**How does a slight initial bow change the endpoint linearity error of a pressure-sensor diaphragm?**

I have a clamped circular silicon diaphragm of thickness h whose centre moves by wmax = 0.1 h at full-scale pressure. Stretching makes the load law p ∝ w + c w³/h². To leading order, the largest deviation of the deflection from the endpoint line is then (2/(3√3)) c (wmax/h)² of full scale, reached at 1/√3 of full-scale pressure. The derivation takes the diaphragm to be flat at zero pressure. Where is that used, and what is the first correction if the diaphragm rests with a small bow?

**Answer**

Flatness removes the quadratic term from the load law. A bow of centre height b restores it, and the largest endpoint error becomes, to first order in b,

δmax = c [ (2/(3√3)) (wmax/h)² + (√3 − 1) b wmax/h² ].

Relative to the flat diaphragm, the change is (3/2)(3 − √3) b/wmax, or 1.90 b/wmax. The bow is thus compared with the full-scale deflection, not with the thickness.

**Conventions and premises**

The centre deflection w is measured from the rest position and is positive in the direction in which the pressure pushes. The bow b is positive in that same direction. The endpoint line joins the points (0, 0) and (pmax, wmax), and the error is

δ = w/wmax − p/pmax.

I hold wmax fixed when b changes, so pmax adjusts.

The plate is thin, its slopes are small and its edge is rigidly clamped. The rest shape is free of stress. Both the bow and the deflection have the shape f = (1 − ρ²)², with ρ = r/a and a the radius. This f has zero height and zero slope at the edge.

**1. Where flatness enters**

Pressure moves the midplane from height b f to height (b + w) f. With v the radial displacement, the radial and tangential midplane strains are

eᵣ = dv/dr + ½ [(b + w)² − b²] (df/dr)²
eₜ = v/r.

The square bracket is Q = w² + 2bw. For a flat plate it is w², and this is the step that uses flatness.

At given w, the displacement v takes the value that minimises the stretching energy. Its equation is linear with a source proportional to Q, so v ∝ Q and the stretching energy is proportional to Q². The bending energy is proportional to w², because the rest shape carries no bending moment. Hence

U = ½ A w² + ¼ B (w² + 2bw)²,

where A and B do not depend on b. The pressure does work pVw, with V the integral of f over the plate area. Setting dU/dw = pV gives

pV = A w + B (w² + 2bw)(w + b)
   = A { w + (c/h²) [w³ + 3b w² + 2b² w] }, with c = B h²/A.

At b = 0 this is the load law in the question. That law is odd: reversing the pressure reverses the deflection. The bow breaks this symmetry through the term 3b w².

**2. The endpoint error with a bow**

Write u = w/wmax, β = b/wmax and η = c (wmax/h)². The load law becomes

p/pmax = g(u)/g(1), with g(u) = u + η (u³ + 3β u² + 2β² u).

Subtracting this from u gives

δ = η [ (u − u³) + 3β (u − u²) ] / g(1)
  = η u (1 − u)(1 + u + 3β) / g(1).

The term 2β² u has dropped out of the numerator: it is proportional to u, so it changes the slope of the endpoint line without bending the curve away from it.

For β = 0 the maximum lies at u = 1/√3, whatever the value of η. There δ = (2/(3√3)) η/(1 + η), which is the quoted error to leading order in η. The pressure fraction at that point is u − δ, so it equals 1/√3 to the same order.

For β ≠ 0, setting the derivative of the numerator to zero gives 3u² + 6βu − (1 + 3β) = 0. The root that goes over into 1/√3 is

u* = −β + √(1/3 + β + β²) = 1/√3 − (1 − √3/2) β + …

The shift of the maximum does not affect its height to first order in β, since the slope vanishes there. The first correction to the height is therefore the added term evaluated at the old position:

3β (1/√3 − 1/3) = (√3 − 1) β.

To leading order in η and first order in β,

δmax = η [ 2/(3√3) + (√3 − 1) β ].

This is the formula at the top. A bow along the pressure raises the error, and a small bow against it lowers the error. For β > −1/3 the factor 1 + u + 3β is positive over the whole range, so this maximum is also the largest error in magnitude.

**3. The coefficient c for the clamped circle**

Since A and B do not depend on b, they can be found from the flat plate. Let E and ν be the in-plane Young's modulus and Poisson ratio, and let Nᵣ and Nₜ be the radial and tangential forces per length. In-plane equilibrium gives Nₜ = d(ρNᵣ)/dρ. Eliminating v from the two strains with Hooke's law gives

ρ d(Nᵣ + Nₜ)/dρ = −½ E h (w²/a²) (df/dρ)².

The solution that is finite at the centre and has eₜ = 0 at the edge is Nᵣ = E h (w²/a²) s(ρ), with

s = (5 − 3ν)/(6(1 − ν)) − ρ² + (2/3) ρ⁴ − (1/6) ρ⁶.

Because v already minimises the energy, the stretching part of dU/dw can be taken at fixed v. It is the area integral of Nᵣ w (df/dr)², so

B = 2π (E h/a²) ∫₀¹ s (df/dρ)² ρ dρ
  = 2π (E h/a²) [ (5 − 3ν)/(9(1 − ν)) − 4/21 ].

For bending, the clamped edge removes the Gaussian-curvature term, and the Laplacian of f is (16ρ² − 8)/a². With D = E h³/(12(1 − ν²)),

A = 2π (D/a²) ∫₀¹ (16ρ² − 8)² ρ dρ = 2π (D/a²) (32/3).

The ratio B h²/A is

c = (1 + ν)(23 − 9ν)/56.

The modulus and the radius have cancelled. The Poisson ratio is the one material property left.

**4. The silicon diaphragm**

Take the plate surface to be a (111) plane. Its normal is a threefold axis. An in-plane fourth-rank tensor varies under rotation with angular harmonics 0, 2 and 4, while threefold symmetry permits multiples of 3. Harmonic 0 alone remains, so the in-plane elastic response is isotropic and section 3 applies.

The compiled elastic constants (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The cubic compliances follow from them:

s11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)]
s12 = −C12/[(C11 − C12)(C11 + 2C12)]
s44 = 1/C44.

With J = s11 − s12 − s44/2, rotation into the (111) plane gives

ν = −(s12 + J/6)/(s11 − J/2) = 0.262.

Hence c = 0.465, and at wmax = 0.1 h the stretching parameter is η = 0.00465. The flat diaphragm has a leading-order endpoint error of 0.179 % of full scale.

Now let the model diaphragm have an assumed bow of magnitude 0.01 h. Then |β| = 0.100, and the first correction is 0.0341 % of full scale. That is 19.0 % of the flat-diaphragm error.

The largest endpoint errors, in percent of full scale, are:

• bow against the pressure: 0.145 to first order; 0.145 from the full expression for δ
• flat: 0.179 to leading order; 0.178 from the full expression
• bow along the pressure: 0.213 to first order; 0.212 from the full expression

The full expression keeps all powers of η and β in the load law of section 1. For the flat plate it lowers the leading-order error by the fraction η/(1 + η), or 0.463 %. In this model the assumed bow therefore matters more than the higher powers of η.

The same formula gives a flatness tolerance. To keep the first-order change within 10 % of the flat-diaphragm error, the bow must satisfy

|b| ≤ 0.0526 wmax = 0.00526 h.

At fixed b, halving wmax halves the absolute correction but divides the flat-diaphragm error by four. The relative correction doubles, so a smaller working deflection needs a flatter diaphragm for the same relative change.

**5. A bow that cancels most of the error**

The factor 1 + u + 3β also shows how far a bow against the pressure can help. At β = −1/2 the numerator of δ is η u (1 − u)(u − ½), and g(1) = 1. The error then has two lobes of opposite sign and equal height η/(12√3), one eighth of the leading-order flat value.

To leading order in η, no other β does better. Raising β raises δ everywhere between the endpoints, which enlarges the positive lobe. Lowering β deepens the negative one.

Only the curve for β = −1/2 crosses zero between the endpoints; those for β = −0.1, 0 and 0.1 each form a single positive hump, which grows with β. The curves show the full expression for δ against u = w/wmax for the silicon diaphragm, with wmax held at 0.1 h.

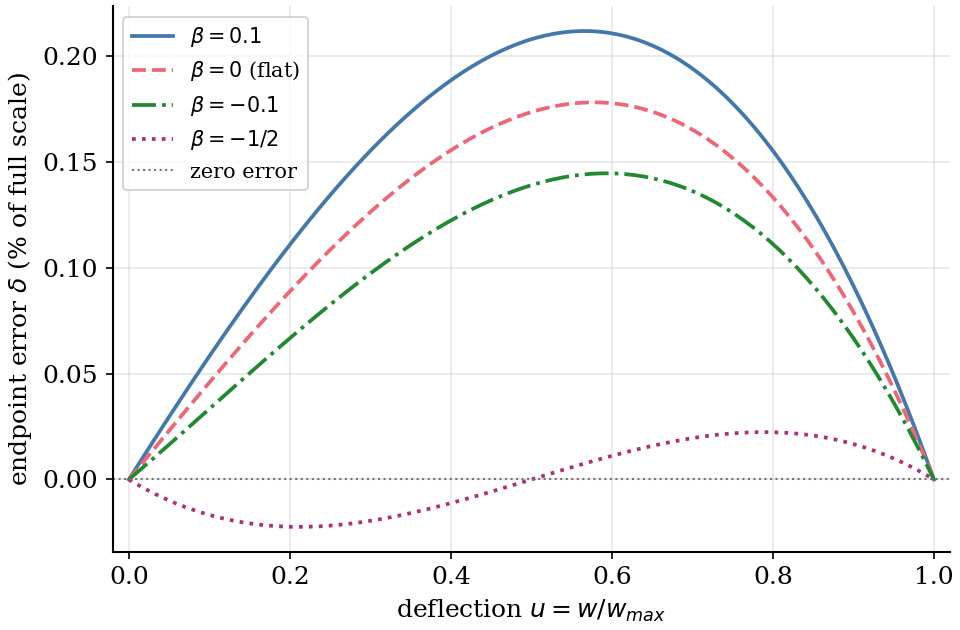

Geometrically, the centre starts at −wmax/2, passes through the flat position and ends at +wmax/2. In the present setting this requires b = −0.05 h and gives a largest error of 0.0224 % of full scale.

The diaphragm does not snap through on the way. The slope of the load law is

dg/du = 1 + η [3(u + β)² − β²] ≥ 1 − ηβ²,

which is positive for the η found above and β = −1/2. Each pressure in the range therefore has one deflection.